## Run-to-run gain limit with delayed metrology

### Premises and conventions

An oxide film is polished on successive runs, numbered by the integer $n$. The controller adjusts the polishing time of each run from thickness results of earlier runs. The premises are these.

1. Every run starts from the same oxide thickness $h_{\rm in}$ and aims at the same remaining thickness $h_{\rm t}<h_{\rm in}$.
2. The removal rate $r>0$ is constant within a run and from run to run, and some oxide remains at the end of each run. With polishing time $t(n)$, the remaining thickness is $h(n)=h_{\rm in}-r\,t(n)$.
3. The controller uses a fixed estimate $\hat r>0$ of the removal rate, which may differ from $r$.
4. When the time for run $n+1$ is set, the newest available thickness result is that of run $n-d$, where $d\ge 0$ is a fixed integer. The case $d=0$ means that the result of the run just finished is available before the next run begins.
5. Metrology is free of error, and the computed polishing times are positive, so that they can be carried out as computed.

The thickness error is

$$e(n)=h(n)-h_{\rm t}.$$

A positive error means that too much oxide remains. The controller updates the polishing time by

$$t(n+1)=t(n)+\frac{\lambda}{\hat r}\,e(n-d),$$

where $\lambda$ is a real, dimensionless controller weight. For $\lambda>0$ a positive measured error lengthens the polishing time. Adding these updates from run 0 onward gives

$$t(n+1)=t(0)+\frac{\lambda}{\hat r}\sum_{k=0}^{n}e(k-d).$$

The time correction is proportional to the accumulated error, so this is integral control.

### The error recursion

By premises 1 and 2, the errors of two successive runs differ by

$$e(n+1)-e(n)=-r\,[t(n+1)-t(n)].$$

Inserting the control law gives

$$e(n+1)=e(n)-g\,e(n-d),\qquad g=\lambda\,\frac{r}{\hat r}.$$

The loop gain $g$ contains the true rate as well as the controller weight. For $\lambda>0$, the loop gain is larger than $\lambda$ if the film polishes faster than estimated.

The recursion needs $d+1$ starting values, $e(0),e(-1),\dots,e(-d)$. The loop is called stable if $e(n)\to0$ as $n\to\infty$ for every choice of these values. The result to be proved is

$$\boxed{\text{stable}\iff 0<g<g_{\rm c}(d),\qquad g_{\rm c}(d)=2\sin\frac{\pi}{2(2d+1)}.}$$

### Reduction to a polynomial

Collect the current error and its $d$ predecessors in the column vector

$$\mathbf x(n)=\bigl(e(n),e(n-1),\dots,e(n-d)\bigr)^{\mathsf T}.$$

The recursion becomes $\mathbf x(n+1)=A\mathbf x(n)$. For $d\ge1$, the first row of $A$ is $(1,0,\dots,0,-g)$, and each later row copies the preceding component of $\mathbf x(n)$. For $d=1$ the first row is $(1,-g)$. For $d=0$, $A$ is the number $1-g$.

To find the characteristic polynomial for $d\ge1$, expand $\det(zI-A)$ along its first row, whose nonzero entries are $z-1$ in the first column and $g$ in the last.

- Removing the first row and first column leaves a lower triangular matrix with $d$ diagonal entries $z$. Its determinant is $z^d$.
- Removing the first row and last column leaves an upper triangular matrix with $d$ diagonal entries $-1$. Its determinant is $(-1)^d$, and the cofactor sign is also $(-1)^d$.

Therefore

$$p(z)=\det(zI-A)=(z-1)z^d+g=z^{d+1}-z^d+g.$$

The same formula holds for $d=0$. Since $\mathbf x(n)=A^n\mathbf x(0)$, stability for every starting vector means $A^n\to0$. By the spectral-radius theorem this happens if and only if every eigenvalue of $A$ has modulus less than one. The task is thus to find the gains for which all $d+1$ roots of $p$, counted with multiplicity, lie inside the unit circle.

### Gains that are zero or negative

For $g=0$, $p(1)=0$. A root lies on the unit circle, and the loop is not stable: a constant error remains unchanged.

For $g<0$, $p(1)=g<0$, while $p(x)\to+\infty$ as the real variable $x\to+\infty$. By the intermediate value theorem, $p$ has a real root greater than one. The loop is unstable. Stability therefore requires $g>0$.

### Roots on the unit circle

Let $g>0$. A root of $p$ satisfies

$$g=z^d(1-z).$$

On the unit circle write $z=e^{i\theta}$. Because $p$ has real coefficients, its nonreal roots occur in conjugate pairs, and it suffices to take $0\le\theta\le\pi$. The value $\theta=0$ would give $g=0$, so it is excluded. Using

$$1-e^{i\theta}=-2i\sin\frac{\theta}{2}\,e^{i\theta/2},\qquad -i=e^{-i\pi/2},$$

the root condition becomes

$$g=2\sin\frac{\theta}{2}\;\exp\!\left\{i\left[\left(d+\tfrac12\right)\theta-\frac{\pi}{2}\right]\right\}.$$

For $0<\theta\le\pi$ the sine factor is positive. The right side is real and positive precisely when the phase is an integer multiple of $2\pi$:

$$\left(d+\tfrac12\right)\theta-\frac{\pi}{2}=2\pi k
\quad\Longrightarrow\quad
\theta_k=\frac{(4k+1)\pi}{2d+1}.$$

The range of $\theta$ admits the integers $0\le k\le d/2$. The corresponding gains are

$$g_k=2\sin\frac{(4k+1)\pi}{2(2d+1)}.$$

The arguments of these sines lie between $0$ and $\pi/2$, where the sine increases. The smallest gain with a root on the unit circle is therefore $g_0$, which equals $g_{\rm c}(d)$.

### Stability below the limit

The roots of a polynomial of fixed degree and fixed leading coefficient depend continuously on its coefficients. For $0<g<g_{\rm c}$ no root lies on the unit circle, so the number of roots inside it cannot change in this interval. It can be counted at small positive $g$.

At $g=0$,

$$p(z)=z^d(z-1).$$

There are $d$ roots at $z=0$ and one simple root at $z=1$. For sufficiently small positive $g$, the first $d$ roots remain inside the circle by continuity. For the remaining root, differentiate $p(z(g))=0$ with respect to $g$:

$$\left[(d+1)z^d-dz^{d-1}\right]\frac{dz}{dg}+1=0.$$

At $z=1$ the bracket is $1$, so $dz/dg=-1$ and

$$z(g)=1-g+O(g^2).$$

This root is real, since a simple real root of a real polynomial stays real under a small real change of the coefficients. It moves inside the circle as $g$ becomes positive. Hence all $d+1$ roots are inside for small positive $g$, and consequently for every $g$ with $0<g<g_{\rm c}$. The loop is stable throughout this interval.

### Instability at and above the limit

At $g=g_{\rm c}$ a root lies on the unit circle, so the loop is not stable. For larger gains it must be shown that roots which leave the circle cannot all return.

Take any root on the unit circle at some $g>0$. Logarithmic differentiation of $g=z^d(1-z)$ along the root gives

$$\frac{1}{g}=B\,\frac{1}{z}\frac{dz}{dg},\qquad B=d-\frac{z}{1-z}.$$

For $z=e^{i\theta}$,

$$\frac{z}{1-z}=-\frac12+\frac{i}{2}\cot\frac{\theta}{2},
\qquad
B=d+\frac12-\frac{i}{2}\cot\frac{\theta}{2}.$$

The real part of $B$ is positive, so $B\ne0$. Since

$$p'(z)=-\frac{gB}{z}$$

at the root, $p'(z)\ne0$: the root is simple, and the implicit function theorem supplies a differentiable branch $z(g)$ through it. Its modulus changes at the rate

$$\frac{d\ln|z|}{dg}
=\operatorname{Re}\left(\frac{1}{z}\frac{dz}{dg}\right)
=\frac{1}{g}\operatorname{Re}\frac{1}{B}
=\frac{d+\frac12}{g|B|^2}>0.$$

Every crossing of the unit circle is therefore outward as $g$ increases.

Let $M(g)$ be the largest modulus among the roots. Just above $g_{\rm c}$, $M(g)>1$. Suppose that $M$ later returned to one, and let $g_*>g_{\rm c}$ be the first gain at which it did so. Just below $g_*$ some root would lie outside the circle, and as $g\to g_*$ from below, the outside roots would have to approach roots on the circle. But each root on the circle at $g_*$ is simple, and the branch through it has modulus less than one just below $g_*$. No outside root could approach it. This contradiction shows that $M(g)>1$ for every $g>g_{\rm c}$, which completes the proof of the boxed result.

### Short and long delays

For $d=0$ the limit is $g_{\rm c}=2\sin(\pi/2)=2$. The recursion can then be solved directly:

$$e(n)=(1-g)^n e(0).$$

The error decays without changing sign for $0<g<1$, vanishes after one correction for $g=1$, and decays with alternating sign for $1<g<2$.

For long delays, set $x=\pi/[2(2d+1)]$. Since $x\to0$ as $d\to\infty$, the expansion $\sin x=x+O(x^3)$ gives

$$g_{\rm c}(d)=\frac{\pi}{2d+1}+O(d^{-3})
=\frac{\pi}{2d}-\frac{\pi}{4d^2}+O(d^{-3}).$$

The leading behaviour is $\pi/(2d)$. Because $\sin x<x$ for $x>0$, the limit lies below this leading form for every $d\ge1$:

$$g_{\rm c}(d)<\frac{\pi}{2d+1}<\frac{\pi}{2d}.$$

| Delay $d$ in runs | Limit $g_{\rm c}(d)$ | Leading form $\pi/(2d)$ |
|---|---:|---:|
| 1 | 1 | 1.57 |
| 3 | 0.445 | 0.524 |
| 10 | 0.149 | 0.157 |

### Consequence for a steady drift

Replace the constant incoming thickness of premise 1 by one that rises by a fixed amount $\delta$ from each run to the next, and keep the other premises. The difference of successive errors acquires the term $\delta$:

$$e(n+1)=e(n)-g\,e(n-d)+\delta.$$

A constant error $e_*$ satisfies this equation when $e_*=\delta/g$. Subtracting $e_*$ from every error restores the original recursion, so a stable loop converges to $e_*$. Since stability requires $g<g_{\rm c}$, a nonzero drift leaves

$$|e_*|=\frac{|\delta|}{g}>\frac{|\delta|}{g_{\rm c}(d)}.$$

For $d\ge1$, the inequality $g_{\rm c}<\pi/(2d)$ then gives $|e_*|>2d|\delta|/\pi$. The delay thus sets a lower bound on the steady error that this controller can reach under a given drift.

### Numerical illustration: integrated metrology on an oxide tool

Consider a model oxide tool whose integrated metrology returns each thickness before the next run, so $d=0$. The incoming thickness is 900 nm and the target is 500 nm. The assumed true removal rate is 4 nm/s, while the controller uses an assumed estimate of 5 nm/s. The controller weight is $\lambda=$ 0.9.

The loop gain is

$$g=\lambda\frac{r}{\hat r},$$

which equals 0.720. It lies between zero and the limit $g_{\rm c}(0)=2$, so the loop is stable. At these rates, the condition $\lambda<2\hat r/r$ permits positive controller weights below 2.50.

The first polishing time is chosen from the estimated rate:

$$t(0)=\frac{h_{\rm in}-h_{\rm t}}{\hat r}.$$

This gives 80 s. The true rate then leaves an error $e(0)$ of 80 nm. The first correction adds $\lambda e(0)/\hat r$, or 14.4 s, to the polishing time. Repeating the update gives the following sequence.

| Run $n$ | Polishing time (s) | Error $e(n)$ (nm) |
|---|---:|---:|
| 0 | 80 | 80 |
| 1 | 94.4 | 22.4 |
| 2 | 98.4 | 6.27 |
| 3 | 99.6 | 1.76 |

Each error is the preceding one multiplied by $1-g$, which is 0.280. For a tolerance of 2 nm, run 3 is the first within tolerance. The polishing time converges to $(h_{\rm in}-h_{\rm t})/r$, which is 100 s.

If the same results arrived three runs late, the limit would be $g_{\rm c}(3)=$ 0.445. The gain of 0.720 exceeds it, so the same controller would be unstable. At the same two rates, stability with that delay would require a positive weight $\lambda$ below 0.556. With integrated metrology, the loop is stable at the chosen weight and reaches the tolerance in three corrections.

The stability limit falls below the example's loop gain between delays of one and two runs. The points show $g_{\rm c}(d)$ for whole-number delays, the curve shows the long-delay form $\pi/(2d+1)$, and the horizontal line marks the gain of 0.720, with the controller weight and both rates held fixed. The curve lies well above the limit at $d=0$ but close to it from $d=1$ onward.

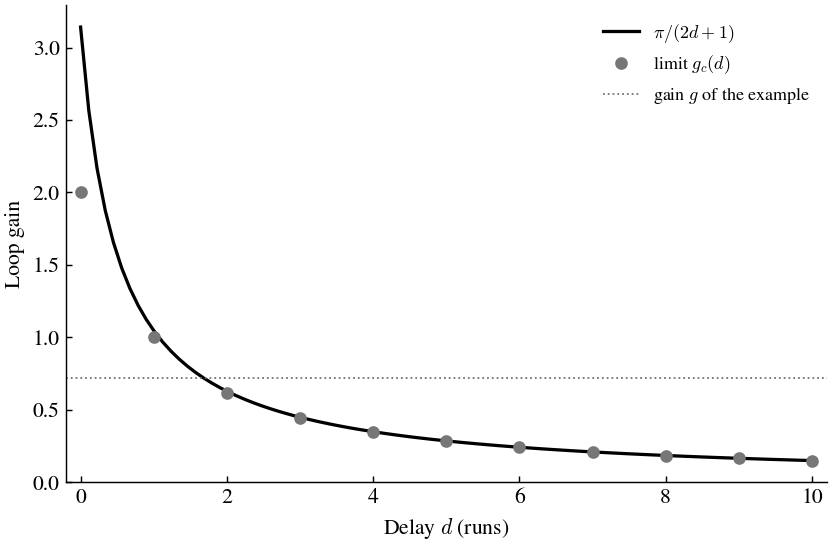

